Two ion species at a sheath edge: what the Bohm sum fixes and what it leaves free

With one ion species, the marginal Bohm condition fixes the entry speed. I want the smallest model in which it no longer does, so I take two species: Ar⁺ and O⁺ in an argon-oxygen ashing plasma.

Model and conventions

The sheath is planar, steady, collisionless and free of ionisation. It contains Ar⁺, O⁺ and electrons and no other charged species. Each ion species is cold, singly charged and moving toward the wall, with speed u_j at the sheath edge. The electrons obey the Boltzmann relation. I write Te in volts, so that e Te is an energy. The edge has potential Φ = 0, zero field and zero net charge. Toward the wall Φ falls, and I use χ = −Φ/Te ≥ 0.

Let n_e be the electron density at the edge and f = n_Ar/n_e, so that n_O/n_e = 1 − f. I define

c_j = √(e Te/M_j),  s_j = c_j²/u_j²,  λ² = ε₀ Te/(e n_e),  ξ = x/λ.

Here c_j is the Bohm speed that species j would have if it were alone. The coordinate x increases toward the wall, and the edge is the limit ξ → −∞ on the sheath scale.

Solving it

Energy conservation gives each ion the speed u_j √(1 + 2s_jχ). Flux conservation then divides its density by the same root. Poisson's equation becomes

χ″ = f/√(1 + 2s_Ar χ) + (1 − f)/√(1 + 2s_O χ) − exp(−χ).

I multiply by χ′ and integrate from the edge, where χ = χ′ = 0:

½χ′² = G(χ),
G(χ) = f[√(1 + 2s_Ar χ) − 1]/s_Ar + (1 − f)[√(1 + 2s_O χ) − 1]/s_O + exp(−χ) − 1.

This is the field as a closed function of the potential. Near the edge it starts as

G = ½(1 − S)χ² + O(χ³),  S = f s_Ar + (1 − f)s_O.

Necessity: if S > 1, then G < 0 for small positive χ. But G equals ½χ′², which cannot be negative, so no such sheath joins onto the edge.

Sufficiency: let S ≤ 1. For χ > 0 the function (1 + 2sχ)^(−1/2) is convex in s, because its second derivative is 3χ²(1 + 2sχ)^(−5/2) > 0. Jensen's inequality therefore gives

G′(χ) ≥ (1 + 2Sχ)^(−1/2) − exp(−χ) ≥ (1 + 2χ)^(−1/2) − exp(−χ) > 0.

The last step is exp(2χ) > 1 + 2χ. So G rises from zero and stays positive, and ξ = ∫ dχ/√(2G) gives a monotonic sheath. Since G vanishes at least as fast as χ², this integral diverges at χ = 0, which places the edge at ξ → −∞ as assumed.

The criterion of the two-ion model is thus

f c_Ar²/u_Ar² + (1 − f)c_O²/u_O² ≤ 1.

The freedom that remains

At equality I can write down every solution with finite speeds, using one angle 0 < θ < π/2:

u_Ar = c_Ar √f/cos θ,  u_O = c_O √(1 − f)/sin θ.

The two terms of the sum are then cos²θ and sin²θ. One condition on two speeds leaves θ free, and fixing it takes a further premise about the presheath.

Numbers

I assume Te = 3 V and f = 0.6 for this model plasma. With masses of 39.95 amu for Ar⁺ and 16.00 amu for O⁺, the separate Bohm speeds are c_Ar = 2692 m/s and c_O = 4253 m/s. I try four pairs of entry speeds.

Case 1, equal energies. Suppose both ions start from rest and fall without collisions through the same potential drop Φ_p. Then ½M_j u_j² = e Φ_p and S = ½Te/Φ_p. Equality gives Φ_p = ½Te, so each species enters at its own c_j.

Case 2, equal speeds. Suppose friction between the species locks them to a common speed in the presheath. Equality then gives

u² = f c_Ar² + (1 − f)c_O²,

so u = 3403 m/s. Ar⁺ enters above its separate Bohm speed and O⁺ below its own. The sheath is allowed all the same: at χ = 0.1 I get G = 3.56 × 10⁻⁴, which is positive.

Case 3, slow argon. I set u_Ar = 0.9 c_Ar, which is 2423 m/s. Equality then demands u_O = 5283 m/s. The faster oxygen ions make up for the slower argon ions.

Case 4, both at c_Ar. Here S = f + (1 − f)M_Ar/M_O = 1.60, which violates the criterion. At χ = 0.1 I get G = −0.00193. The negative sign rules this sheath out, even though Ar⁺ moves at its separate Bohm speed.

Cases 1, 2 and 3 lie on one falling curve, while case 4 lies below it, where S > 1. The curve shows the O⁺ entry speed that equality demands for each Ar⁺ entry speed, with Te = 3 V and f = 0.6 held fixed.

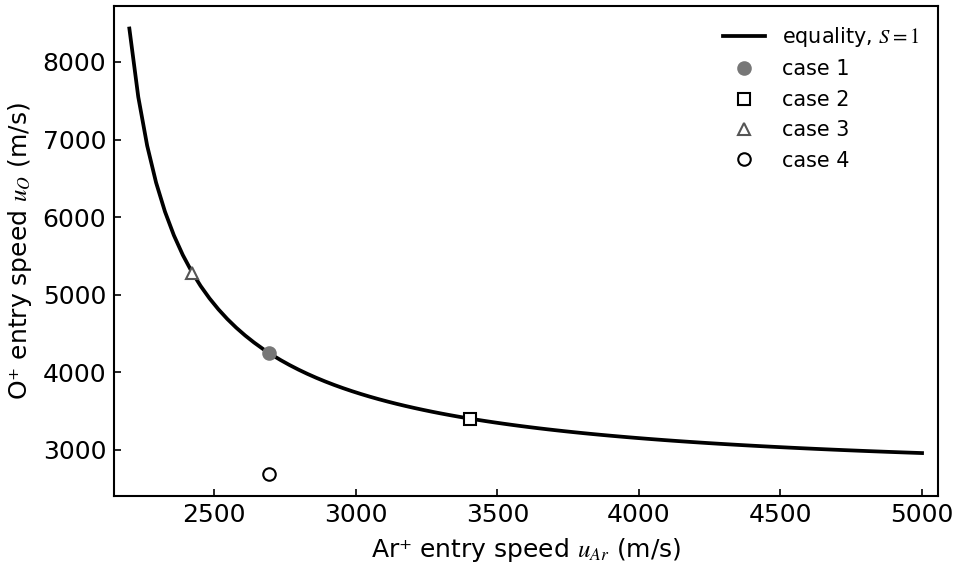

Cases 1, 2 and 3 all have S = 1 at the same Te and composition. Their speeds differ, and so do their fluxes. The total ion flux is n_e w, with w = f u_Ar + (1 − f)u_O:

Case 1: w = 3316 m/s
Case 2: w = 3403 m/s
Case 3: w = 3567 m/s

O⁺ carries 51.3 % of the ion flux in case 1 and 40 % in case 2. The edge composition and the Bohm sum together do not give the composition of the flux.

A bound that the sum does give

Although θ is free, w has a floor. Hölder's inequality with exponents 3 and 3/2 gives

f c_Ar^(2/3) + (1 − f)c_O^(2/3) ≤ S^(1/3) w^(2/3).

With S ≤ 1 and m = M_Ar/M_O this becomes

w ≥ c_Ar [f + (1 − f)m^(1/3)]^(3/2).

Equality holds for S = 1 and u_O/u_Ar = m^(1/3). For the assumed plasma the floor is 3288 m/s, below all three allowed cases. There is no ceiling: as θ → 0, u_O grows without bound while u_Ar tends to c_Ar √f.

Comparison with the general statement

For any number of cold positive species with charge numbers Z_j, I replace the two weights by f_j = Z_j n_j/n_e, which add up to 1 by neutrality at the edge. The kinetic energy gained is now Z_j e Te χ, so s_j = Z_j e Te/(M_j u_j²). Poisson's equation keeps its form, with a sum over j, and both halves of the proof carry over term by term. The result is

Σ_j (Z_j² n_j/n_e) · e Te/(M_j u_j²) ≤ 1.

One factor Z_j comes from the charge that the ion contributes, the other from the force that accelerates it. Setting Z_j = 1 and keeping two species returns the model's criterion.

The count of free parameters generalises too. For N species at given densities, equality is one condition on N speeds and leaves N − 1 of them free within the range where every term is positive. For N = 1 nothing is free and u = √(Z e Te/M). Two species are therefore the smallest case in which equality in the Bohm sum does not determine the speeds.